# Matrix X2C near the nonrelativistic limit

The exact two-component (X2C) method turns the matrix Dirac equation into an equation for electronic solutions alone. This guide expands its matrices to first order in $1/c^2$ and finds the energy shift. At each **Predict** prompt, stop and write your answer before reading on.

## 1. Premises

Atomic units are used, so $c=1/\alpha$, and energies are counted from the electron's rest energy. One electron moves in a real, spin-independent potential $V$. The Dirac equation for the large and small components is

$$V\psi_L+c\,\boldsymbol\sigma\!\cdot\!\mathbf p\,\psi_S=E\psi_L,\qquad c\,\boldsymbol\sigma\!\cdot\!\mathbf p\,\psi_L+(V-2c^2)\psi_S=E\psi_S .$$

The basis $\{\chi_\mu\}$ consists of linearly independent, square-integrable real functions, each taken with both spins; there are $N$ spin functions in all. The integrals below are assumed finite. Restricted kinetic balance gives the small component its own basis:

$$\psi_L=\sum_\mu A_\mu\chi_\mu,\qquad \psi_S=\frac{\boldsymbol\sigma\!\cdot\!\mathbf p}{2c}\sum_\mu B_\mu\chi_\mu .$$

Define the Hermitian matrices

$$S_{\mu\nu}=\langle\chi_\mu|\chi_\nu\rangle,\quad T_{\mu\nu}=\tfrac12\langle\mathbf p\chi_\mu|\mathbf p\chi_\nu\rangle,\quad V_{\mu\nu}=\langle\chi_\mu|V|\chi_\nu\rangle,\quad W_{\mu\nu}=\langle\boldsymbol\sigma\!\cdot\!\mathbf p\,\chi_\mu|V|\boldsymbol\sigma\!\cdot\!\mathbf p\,\chi_\nu\rangle .$$

$S$ is positive definite by linear independence. So is $T$: a vanishing kinetic energy requires a constant function, and the only square-integrable constant is zero. Both matrices therefore have inverses.

**Predict:** which matrix is the metric of the small-component basis?

Since $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$, the overlap of two small-component functions is $\langle\mathbf p\chi_\mu|\mathbf p\chi_\nu\rangle/(4c^2)=T_{\mu\nu}/(2c^2)$. Projecting the first Dirac equation on $\chi_\mu$ and the second on $\boldsymbol\sigma\cdot\mathbf p\,\chi_\mu/(2c)$ gives

$$VA+TB=SAE,\qquad TA+\Big(\frac{W}{4c^2}-T\Big)B=\frac{T}{2c^2}BE .$$

Here $-T$ comes from $-2c^2$ times the metric $T/(2c^2)$. From now on $A$ and $B$ collect several solutions as columns, and $E$ is the diagonal matrix of their energies.

## 2. The equation for X

Seek $N$ solutions linked by one matrix, $B=XA$, with $A$ invertible. The first equation becomes $AE=GA$ with

$$G=S^{-1}(V+TX).$$

Insert this in the second equation and cancel $A$ on the right. With $\varepsilon=1/c^2$,

$$T+\Big(\frac{\varepsilon W}{4}-T\Big)X=\frac{\varepsilon}{2}\,TX\,S^{-1}(V+TX).$$

**Predict:** what is $X$ at $\varepsilon=0$?

The equation reduces to $T(1-X)=0$, so $X=1$. Its linearisation in $X$ at this point maps a matrix $Y$ to $-TY$, an invertible map. By the implicit function theorem there is one solution branch near $X=1$ for small $\varepsilon$, and it has a power series in $\varepsilon$. On this branch $G\to S^{-1}(T+V)$, so its $N$ energies tend to the nonrelativistic ones. This is the electronic branch.

Write $X=1+\varepsilon X_1+O(\varepsilon^2)$ and collect the terms linear in $\varepsilon$:

$$\frac W4-TX_1=\frac12\,TS^{-1}(T+V).$$

Multiplication by $T^{-1}$ from the left gives

$$\boxed{X=1+\frac1{c^2}\Big[\frac14T^{-1}W-\frac12S^{-1}(T+V)\Big]+O(c^{-4})}$$

## 3. The two-component equation

Add $X^\dagger$ times the second matrix equation to the first. With $B=XA$, the result is $LA=\tilde SAE$, where

$$L=V+TX+X^\dagger T+X^\dagger\Big(\frac{W}{4c^2}-T\Big)X,\qquad \tilde S=S+\frac{1}{2c^2}X^\dagger TX .$$

The equation for $X$ ensures $L=\tilde SG$. As $L$ is Hermitian and $\tilde S$ positive definite, the generalised eigenproblem has $N$ independent eigenvectors and real energies. This confirms that an invertible $A$ exists.

The metric is now $\tilde S$. To restore $S$, set $A=RC$ and require $R^\dagger\tilde SR=S$. A solution is

$$R=S^{-1/2}M^{-1/2}S^{1/2},\qquad M=S^{-1/2}\tilde SS^{-1/2},$$

because $R^\dagger\tilde SR=S^{1/2}M^{-1/2}MM^{-1/2}S^{1/2}=S$. This choice fixes the convention for $R$. Then

$$h_+C=SCE,\qquad h_+=R^\dagger LR .$$

**Predict:** does the first-order part of $R$ need $X_1$?

It does not. The term $X^\dagger TX$ already carries $1/c^2$, so $X=1$ suffices there and $\tilde S=S+T/(2c^2)+O(c^{-4})$. Hence

$$M^{-1/2}=1-\frac{1}{4c^2}S^{-1/2}TS^{-1/2}+O(c^{-4}),$$

$$\boxed{R=1-\frac{1}{4c^2}S^{-1}T+O(c^{-4})}$$

## 4. The first-order Hamiltonian

**Predict:** $L$ contains $X$ without a factor $1/c^2$. Will $X_1$ appear in $L$ at first order?

Insert $X=1+\varepsilon X_1$ and list the contributions linear in $\varepsilon$:

- $TX+X^\dagger T$ contributes $TX_1+X_1^\dagger T$.
- $-X^\dagger TX$ contributes $-TX_1-X_1^\dagger T$.
- $\varepsilon X^\dagger WX/4$ contributes $W/4$.

The first two cancel. The zero-order terms are $V+T+T-T=T+V$, so

$$L=T+V+\frac{W}{4c^2}+O(c^{-4}).$$

Now multiply by $R^\dagger=1-TS^{-1}/(4c^2)$ on the left and $R=1-S^{-1}T/(4c^2)$ on the right, keeping terms through $1/c^2$:

$$\boxed{h_+=T+V+\frac1{c^2}\Big\{\frac W4-\frac14\big[TS^{-1}(T+V)+(T+V)S^{-1}T\big]\Big\}+O(c^{-4})}$$

As $c\to\infty$, $X\to1$, $R\to1$ and $h_+\to T+V$: the matrix Schrödinger equation in the same basis.

## 5. The first-order energy

Let $a$ be a nonrelativistic eigenvector, $(T+V)a=E_0Sa$, with $a^\dagger Sa=1$. Write $h_1$ for the expression in curly braces. The terms of $h_+C=SCE$ linear in $1/c^2$, multiplied by $a^\dagger$ from the left, give the shift

$$E_1=\frac{a^\dagger h_1a}{c^2},$$

since the terms with the first-order eigenvector cancel by $a^\dagger(T+V-E_0S)=0$.

This assumes that the level has spin degeneracy alone. All matrices here respect time reversal, so the Hermitian two-by-two block of $h_1$ within such a pair is a multiple of the unit matrix, and either member gives the same shift. For further degeneracy, the block of $h_1$ within the level has to be diagonalised.

**Predict:** what does $S^{-1}(T+V)$ do to $a$?

It returns $E_0a$. Therefore $a^\dagger TS^{-1}(T+V)a=E_0\,a^\dagger Ta$, and the Hermitian-conjugate term has the same value. Their sum, divided by 4, is $E_0\langle T\rangle/2$. Thus

$$\boxed{E_1=\frac1{c^2}\Big\langle\frac W4-\frac{E_0T}{2}\Big\rangle}$$

The average is taken with the nonrelativistic eigenvector.

## 6. The link to the Pauli value

The Pauli correction operator is

$$H_P=\frac1{c^2}\Big[-\frac{p^4}{8}+\frac{\nabla^2V}{8}+\frac14\boldsymbol\sigma\!\cdot(\nabla V\times\mathbf p)\Big].$$

To compare it with $E_1$, expand two operator products:

$$\boldsymbol\sigma\!\cdot\!\mathbf p\,V\,\boldsymbol\sigma\!\cdot\!\mathbf p=Vp^2-i\nabla V\!\cdot\mathbf p+\boldsymbol\sigma\!\cdot(\nabla V\times\mathbf p),$$

$$\tfrac12(p^2V+Vp^2)=Vp^2-\tfrac12\nabla^2V-i\nabla V\!\cdot\mathbf p .$$

Subtract the second from the first and divide by 4. The right side becomes the last two terms of $c^2H_P$. With the operator $\hat T=p^2/2$, so that $p^4/8=\hat T^2/2$,

$$c^2H_P=\tfrac14\boldsymbol\sigma\!\cdot\!\mathbf p\,V\,\boldsymbol\sigma\!\cdot\!\mathbf p-\tfrac14\big[\hat T(\hat T+V)+(\hat T+V)\hat T\big].$$

For a normalised function $\psi$ its mean value is

$$E_P[\psi]=\frac1{c^2}\Big[\frac{\langle W\rangle}{4}-\frac12\mathrm{Re}\,\langle\hat T\psi|(\hat T+V)\psi\rangle\Big].$$

**Predict:** where does the matrix formula differ from this one?

In the matrix formula, $S^{-1}$ inserts the projector $Q=\sum_{\mu\nu}|\chi_\mu\rangle(S^{-1})_{\mu\nu}\langle\chi_\nu|$ between the two factors. With $\psi=\sum_\mu a_\mu\chi_\mu$,

$$E_P[\psi]-E_1=-\frac1{2c^2}\mathrm{Re}\,\langle\hat T\psi|(1-Q)(\hat T+V)\psi\rangle .$$

Now fix the order of limits: first expand in $1/c^2$ at a given basis, then enlarge the basis. Take completeness to mean that $E_0$, $\langle T\rangle$ and $\langle W\rangle$ converge to their values for a true eigenfunction, $(\hat T+V)\psi=E_0\psi$. For that function $\langle\hat T\psi|(\hat T+V)\psi\rangle=E_0\langle T\rangle$. The limit of $E_1$ is then the Pauli value.

## 7. Illustration: one Gaussian for the 1s level of F$^{8+}$

Take a fixed point nucleus, $V=-Z/r$ with $Z=$ 9, and the single normalised function

$$g=\Big(\frac{2\zeta}{\pi}\Big)^{3/4}e^{-\zeta r^2}$$

with either spin. For each spin the matrices are numbers, and $S=1$. The moments of $g^2$ follow from the gamma-function integral:

$$\langle r^n\rangle=\frac{\Gamma\big(\tfrac{n+3}{2}\big)}{\Gamma\big(\tfrac32\big)(2\zeta)^{n/2}} .$$

**Predict:** does spin-orbit coupling enter $W$?

For a spherical function, $\boldsymbol\sigma\cdot\mathbf p\,g=-i(\boldsymbol\sigma\cdot\hat{\mathbf r})g'$, and $(\boldsymbol\sigma\cdot\hat{\mathbf r})^2=1$. No spin dependence remains. With $g'=-2\zeta rg$,

$$T=2\zeta^2\langle r^2\rangle=\frac{3\zeta}{2},\qquad V=-Z\langle r^{-1}\rangle=-2Z\sqrt{\frac{2\zeta}{\pi}},$$

$$W=-4Z\zeta^2\langle r\rangle=-4Z\sqrt{\frac2\pi}\,\zeta^{3/2}.$$

Choose $\zeta$ to minimise $E_0=T+V$. The condition $dE_0/d\zeta=0$ reads $\tfrac32=Z\sqrt{2/(\pi\zeta)}$, so

$$\zeta=\frac{8Z^2}{9\pi},\qquad T=-E_0=\frac{4Z^2}{3\pi},\qquad \frac W4=-\frac{32Z^4}{27\pi^2}.$$

The second part of the shift is $-E_0T/2=8Z^4/(9\pi^2)$. Adding the two parts,

$$E_1=-\frac{8Z^4}{27\pi^2c^2}.$$

| Quantity | Value in atomic units |
|---|---|
| $\zeta$ | 22.92 |
| $T$ | 34.38 |
| $V$ | −68.75 |
| $W$ | −3151 |
| $E_0$ | −34.38 |
| $X-1$, first order | −3.05 × 10⁻⁴ |
| $R-1$, first order | −4.58 × 10⁻⁴ |
| $E_1$ | −0.01049 |

The shift equals −0.285 eV. Solving the two-by-two matrix Dirac equation in this basis without expansion gives $E-E_0=$ −0.01048 hartree. The difference from $E_1$ is less than one hundredth of $|E_1|$.

The two curves nearly coincide at small $Z$ and separate as $Z$ grows, where the first-order formula overestimates the size of the shift. They show $E_1$ and the unexpanded $E-E_0$, both divided by $|E_0|$, against the nuclear charge for a point nucleus and one Gaussian, with $\zeta=8Z^2/(9\pi)$ at every $Z$.

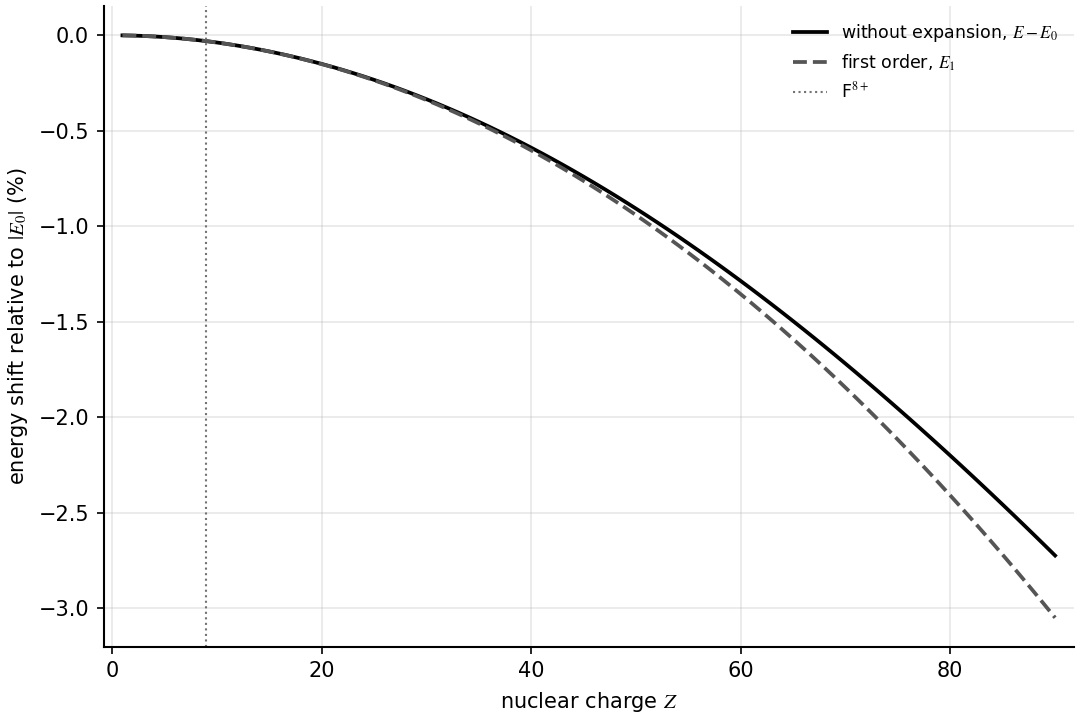

**Predict:** a single Gaussian is not a complete basis. Must $E_1$ then differ from the Pauli mean value over the same Gaussian?

Use $\hat Tg=(3\zeta-2\zeta^2r^2)g$. The moments give $\langle\hat Tg|\hat Tg\rangle=15\zeta^2/4$ and $\langle\hat Tg|Vg\rangle=-4Z\sqrt{2/\pi}\,\zeta^{3/2}$. Subtracting $T(T+V)$ from their sum gives

$$E_P[g]-E_1=-\frac{1}{2c^2}\Big[\frac{3\zeta^2}{2}-Z\sqrt{\frac2\pi}\,\zeta^{3/2}\Big]=-\frac{\zeta^2}{2c^2}\frac{dE_0}{d\zeta}.$$

At the optimised exponent the derivative vanishes, so the two values agree. This agreement does not make either one the complete-basis value.

For that value use the hydrogenic eigenfunction proportional to $e^{-Zr}$. It has $E_0=-Z^2/2$, $\langle T\rangle=Z^2/2$ and $\langle W\rangle=-Z^3\langle r^{-1}\rangle=-Z^4$, hence

$$E_1^{\text{complete}}=\frac1{c^2}\Big(-\frac{Z^4}{4}+\frac{Z^4}{8}\Big)=-\frac{Z^4}{8c^2}.$$

For F$^{8+}$ this is −0.04367 hartree, or −1.19 eV. The single Gaussian recovers the fraction $64/(27\pi^2)=$ 0.240 of it.